Dear Marta,

The mean first-shell distance that you extract from EXAFS on copper differs from the distance at which the pair potential has its minimum. Part of the difference remains at $T=0$, because zero-point motion samples the asymmetry of the potential. Below I derive this shift for a pair of atoms, together with its dependence on mass and temperature, and then put in numbers for a copper model.

## 1. Premises and conventions

**The pair.** The absorber and its neighbour, each of mass $M$, move along the line that joins them. With total momentum $P$ and relative momentum $p=(p_2-p_1)/2$, the kinetic energy is

$$\frac{p_1^2+p_2^2}{2M}=\frac{P^2}{4M}+\frac{p^2}{2m},\qquad m=\frac{M}{2}.$$

The potential depends on the separation $r$ alone, so the centre of mass separates and a single particle of mass $m$ remains.

**The potential.** I write $r=r_0+x$, where $r_0$ is the minimum of the effective pair potential, and let $x$ run over the real line. The pull of the surrounding crystal is taken to be contained in this potential, which depends neither on temperature nor on mass:

$$V(x)=\tfrac12\kappa x^2+\lambda a x^3+\lambda^2 b x^4,\qquad \kappa>0,\quad b>0,\quad 9a^2<16\kappa b .$$

The number $\lambda>0$ counts orders and is set to 1 at the end. With this sign convention, $a<0$ makes the potential softer on the stretched side than on the compressed side.

The quartic term is there because a cubic potential without it is unbounded below and has no thermal equilibrium state. With it, $V$ rises to $+\infty$ on both sides, the levels are discrete and the partition function is finite. The derivative is

$$V'(x)=x\left(\kappa+3\lambda a x+4\lambda^2 b x^2\right).$$

The bracket has the discriminant $\lambda^2(9a^2-16\kappa b)<0$ and therefore no real zero, so $x=0$ is the sole stationary point.

**The state.** The pair is in canonical equilibrium at temperature $T$. Angle brackets $\langle\cdot\rangle$ denote averages in that state, and a subscript 0 on the average of a power of $x$ or of the energy means $\lambda=0$. The harmonic frequency is $\omega=\sqrt{\kappa/m}$.

**The approximation.** At fixed $T$, the averages are expanded in powers of $\lambda$, and the lowest order that contributes is kept.

## 2. The mean force vanishes

Let $|\psi_n\rangle$ be an eigenstate of $H=p^2/2m+V(x)$ with energy $E_n$. Letting $H$ act to the right in one term and to the left in the other gives

$$\langle\psi_n|[p,H]|\psi_n\rangle=(E_n-E_n)\langle\psi_n|p|\psi_n\rangle=0 .$$

The momentum commutes with the kinetic energy. With $p=-i\hbar\,d/dx$, the product rule gives

$$[p,H]=[p,V]=-i\hbar V'(x).$$

Hence $\langle\psi_n|V'|\psi_n\rangle=0$ in every eigenstate. The canonical average is a weighted sum of these expectation values, so

$$\langle V'(x)\rangle=0 .$$

Inserting the derivative of the potential turns this into a relation between moments:

$$\kappa\langle x\rangle+3\lambda a\langle x^2\rangle+4\lambda^2 b\langle x^3\rangle=0. \tag{1}$$

No expansion in $\lambda$ has been used so far.

## 3. Which terms survive at lowest order

Let $\Pi$ be the reflection $x\to-x$, $p\to-p$. It changes the sign of the cubic term and leaves the others alone, so $\Pi H(\lambda)\Pi=H(-\lambda)$. The thermal averages therefore obey

$$\langle x^j\rangle_{\lambda}=(-1)^j\langle x^j\rangle_{-\lambda}.$$

Even moments contain even powers of $\lambda$, and odd moments contain odd powers:

$$\langle x^2\rangle=\langle x^2\rangle_0+O(\lambda^2),\qquad \langle x^3\rangle=O(\lambda).$$

In equation (1) the quartic contribution is thus of order $\lambda^3$, and so is the correction to $3\lambda a\langle x^2\rangle$. What remains is

$$\langle x\rangle=-\frac{3\lambda a}{\kappa}\langle x^2\rangle_0+O(\lambda^3).$$

Dropping the remainder and setting $\lambda=1$ gives

$$\langle x\rangle=-\frac{3a}{m\omega^2}\langle x^2\rangle_0. \tag{2}$$

The coefficient $b$ has dropped out at this order.

For your fits this can be put in terms of the variance of the distance, $\sigma^2=\langle x^2\rangle-\langle x\rangle^2$. Since $\langle x\rangle^2$ is of order $\lambda^2$, the variance equals $\langle x^2\rangle_0$ at lowest order, and

$$\langle r\rangle-r_0=-\frac{3a}{\kappa}\,\sigma^2 .$$

In this model the first two cumulants of the distance distribution, measured from $r_0$, are therefore proportional to each other at all temperatures, to lowest order in the anharmonicity.

## 4. The harmonic mean square displacement

For $\lambda=0$ I use the ladder operators $A$ and $A^\dagger$ with $[A,A^\dagger]=1$ and

$$x=\sqrt{\frac{\hbar}{2m\omega}}\,(A+A^\dagger).$$

In the harmonic state $|n\rangle$, the terms $AA$ and $A^\dagger A^\dagger$ have no diagonal element. The other two give $n+1$ and $n$:

$$\langle n|x^2|n\rangle=\frac{\hbar}{2m\omega}\langle n|AA^\dagger+A^\dagger A|n\rangle=\frac{\hbar}{2m\omega}(2n+1).$$

The level $n$ has the thermal weight $(1-q)q^n$ with $q=e^{-\hbar\omega/k_BT}$. From $\sum_n q^n=1/(1-q)$ and $\sum_n nq^n=q/(1-q)^2$ it follows that

$$\sum_{n=0}^{\infty}(2n+1)(1-q)q^n=\frac{2q}{1-q}+1=\frac{1+q}{1-q}=\coth\frac{\hbar\omega}{2k_BT}.$$

The last step multiplies numerator and denominator by $q^{-1/2}$. The mean square displacement is therefore

$$\langle x^2\rangle_0=\frac{\hbar}{2m\omega}\coth\frac{\hbar\omega}{2k_BT}. \tag{3}$$

## 5. The mean displacement

Equations (2) and (3) together give

$$\boxed{\;\langle x\rangle=-\frac{3a\hbar}{2m^2\omega^3}\coth\frac{\hbar\omega}{2k_BT}\;} \tag{4}$$

For $a<0$ the shift is positive, and the mean distance exceeds $r_0$.

The value at $T=0$ can be checked without the force argument. First-order perturbation theory for the ground state, with the perturbation $ax^3$, gives

$$\langle x\rangle_{T=0}=-2\sum_{n\ge1}\frac{\langle0|x|n\rangle\langle n|ax^3|0\rangle}{n\hbar\omega}.$$

The operator $x$ connects $|0\rangle$ to $|1\rangle$ alone, so one term of the sum remains. Applying $A+A^\dagger$ three times to $|0\rangle$ yields $3|1\rangle+\sqrt6\,|3\rangle$, and the two matrix elements are

$$\langle0|x|1\rangle=\left(\frac{\hbar}{2m\omega}\right)^{1/2},\qquad \langle1|x^3|0\rangle=3\left(\frac{\hbar}{2m\omega}\right)^{3/2}.$$

Hence

$$\langle x\rangle_{T=0}=-\frac{6a}{\hbar\omega}\left(\frac{\hbar}{2m\omega}\right)^2=-\frac{3a\hbar}{2m^2\omega^3},$$

in agreement with equation (4), where the hyperbolic cotangent tends to 1 as $T\to0$.

## 6. Dependence on mass

By premise, $\kappa$ and $a$ do not depend on the mass, whereas $\omega$ does. Substituting $\omega=\sqrt{\kappa/m}$ gives $m^2\omega^3=\kappa^{3/2}m^{1/2}$.

**At zero temperature,**

$$\langle x\rangle_{T=0}=-\frac{3a\hbar}{2\kappa^{3/2}}\,m^{-1/2}.$$

A heavier pair in the same potential has a smaller zero-point shift.

**At high temperature,** let $y=\hbar\omega/2k_BT$ be small. Then $y\coth y=1+y^2/3+O(y^4)$, and equation (4) becomes

$$\langle x\rangle=-\frac{3ak_BT}{\kappa^2}\left[1+\frac{1}{12}\left(\frac{\hbar\omega}{k_BT}\right)^2+\dots\right].$$

The leading term contains neither $m$ nor $\hbar$. It is the classical shift. The order of the steps matters here: the expansion in $\lambda$ comes first, and the limit of small $y$ is taken in its lowest-order result.

**In between,** the local exponent of the mass follows by differentiation. At fixed $\kappa$ and $a$, the shift is proportional to $\omega\coth y$, with $y\propto\omega$ and $\omega\propto m^{-1/2}$. Therefore

$$\frac{\partial\ln|\langle x\rangle|}{\partial\ln m}=-\frac12\left(1-\frac{2y}{\sinh2y}\right). \tag{5}$$

This runs from $-1/2$ at $T=0$ to 0 at high temperature.

## 7. The slope follows the Einstein heat capacity

The mean energy of the harmonic oscillator is $\hbar\omega$ times the mean of $n+\tfrac12$. By the sum in section 4 it equals

$$\langle E\rangle_0=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2k_BT}.$$

Since $m^2\omega^4=\kappa^2$, equation (4) can be rewritten as

$$\langle x\rangle=-\frac{3a}{\kappa^2}\,\langle E\rangle_0 .$$

The prefactor does not depend on temperature, so differentiation gives

$$\frac{d\langle x\rangle}{dT}=-\frac{3a}{\kappa^2}\,C_E(T),\qquad C_E=\frac{d\langle E\rangle_0}{dT}=k_B\left(\frac{y}{\sinh y}\right)^2. \tag{6}$$

The explicit form of $C_E$ follows from $dy/dT=-y/T$, $d\coth y/dy=-1/\sinh^2y$ and $\hbar\omega/2=k_BTy$. It is the Einstein heat capacity of one oscillator.

As $T\to0$, $y$ grows without bound and $C_E$ falls to zero as $4k_By^2e^{-2y}$. The slope dies out while the shift stays at its zero-point value. A flat low-temperature curve of $\langle r\rangle$ thus does not mean that the pair sits at $r_0$.

Equation (6) also allows the zero-point shift to be obtained from a slope. Let $s$ be the slope $d\langle x\rangle/dT$ at a reference temperature $T_*$. Then $-3a/\kappa^2=s/C_E(T_*)$, and with the zero-point energy $\hbar\omega/2$,

$$\langle x\rangle_{T=0}=\frac{\hbar\omega}{2}\,\frac{s}{C_E(T_*)}. \tag{7}$$

The mass enters here through $\omega$, which again gives the power $m^{-1/2}$, because $s/C_E$ is independent of mass.

## 8. Numbers for a copper first shell

The model needs a slope and a frequency, and each rests on one identification.

**Slope.** I set the relative growth of the pair distance equal to the linear expansion of copper. The compiled value at $T_*=$ 293 K is 16.5 ppm/K (Kaye and Laby Online, NPL). With an assumed first-shell distance of 2.55 Å at that temperature, the slope is $s=$ 4.21 fm/K.

**Frequency.** I give the pair the mean frequency of a Debye spectrum. Its normalised density is $3\omega'^2/\omega_D^3$ for $0<\omega'<\omega_D$, so the mean is

$$\omega=\int_0^{\omega_D}\omega'\,\frac{3\omega'^2}{\omega_D^3}\,d\omega'=\frac34\,\omega_D .$$

The compiled Debye temperature of copper is 343 K (listed by Wikipedia). The Einstein temperature $\Theta=\hbar\omega/k_B$ of the model is then 257 K.

**Zero-point shift.** At $T_*$ one has $y=\Theta/2T_*=$ 0.439, and equation (6) gives $C_E/k_B=$ 0.938. Equation (7) yields

$\langle x\rangle_{T=0}=$ 0.577 pm.

Relative to the first-shell distance this is 2260 ppm. The assumed distance cancels from this ratio, because $s$ is proportional to it.

**Potential constants.** With $M=$ 63.5 amu, the mass of the relative motion is $m=$ 31.8 amu. This gives $\kappa=m\omega^2=$ 59.8 N/m, and equation (6) gives $a=-\kappa^2s/(3C_E)=$ −2.42 eV/Å$^3$. The negative sign says that the model potential is softer on the stretched side. Inserting these constants into equation (4) at $T=0$ returns the shift found above.

**Temperature dependence.** Equations (3) and (4) give the following values, with $r_0$ fixed by the assumed distance at $T_*$ to 2.5360 Å.

| $T$ (K) | $\sigma^2$ (pm$^2$) | $\langle x\rangle$ (pm) | $\langle r\rangle$ (Å) |
|---|---|---|---|
| 0 | 29.7 | 0.577 | 2.5418 |
| 80 | 32.2 | 0.625 | 2.5423 |
| 293 | 71.9 | 1.40 | 2.5500 |

Between $T=0$ and 293 K the mean distance grows by 0.821 pm. A classical pair with the same $\kappa$ and $a$ would grow by $3|a|k_BT_*/\kappa^2=$ 1.31 pm. The quantum growth is smaller because $\sinh y>y$ makes $C_E<k_B$ at every temperature. The quantum shift itself is larger than the classical one, because $y\coth y>1$ for $y>0$.

Temperature runs along the horizontal axis of the figure, which shows the shift of equation (4) and its classical counterpart for fixed $M=$ 63.5 amu, $\kappa=$ 59.8 N/m and $a=$ −2.42 eV/Å$^3$. The quantum curve starts flat at the zero-point shift and then approaches the classical line from above, whereas the classical shift vanishes in proportion to $T$ on cooling.

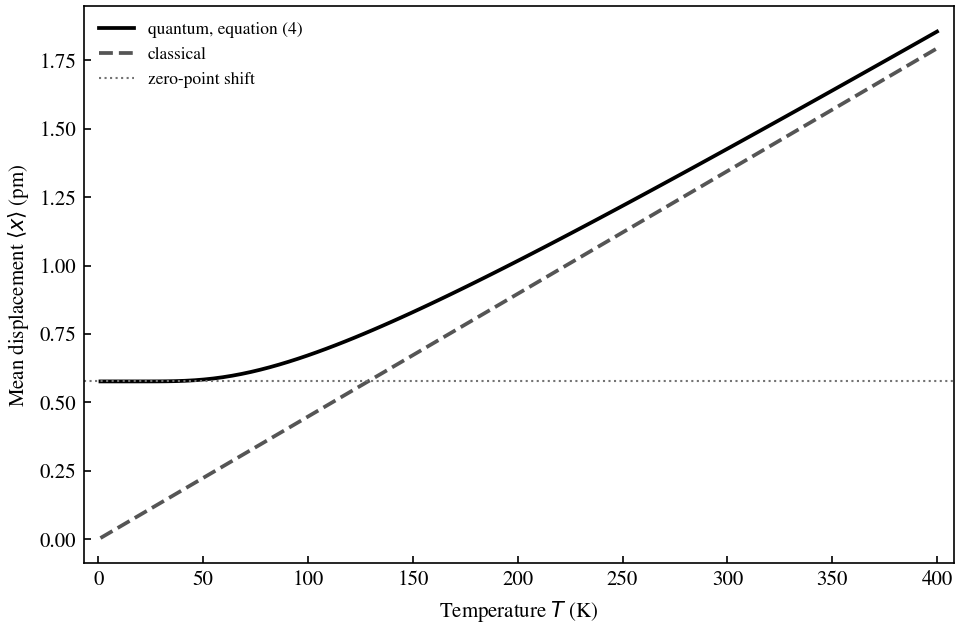

**Mass.** At 293 K the exponent in equation (5) is −0.0589, compared with $-1/2$ at $T=0$. In this model a change of mass is therefore felt far more strongly in the cold first-shell distance than in the one at 293 K.

If you compare your distances with the minimum of a static pair potential, subtract $\langle x\rangle$ at the temperature of the measurement first. In the model this correction is 0.577 pm even for a sample at $T=0$.

Yours,

Henrik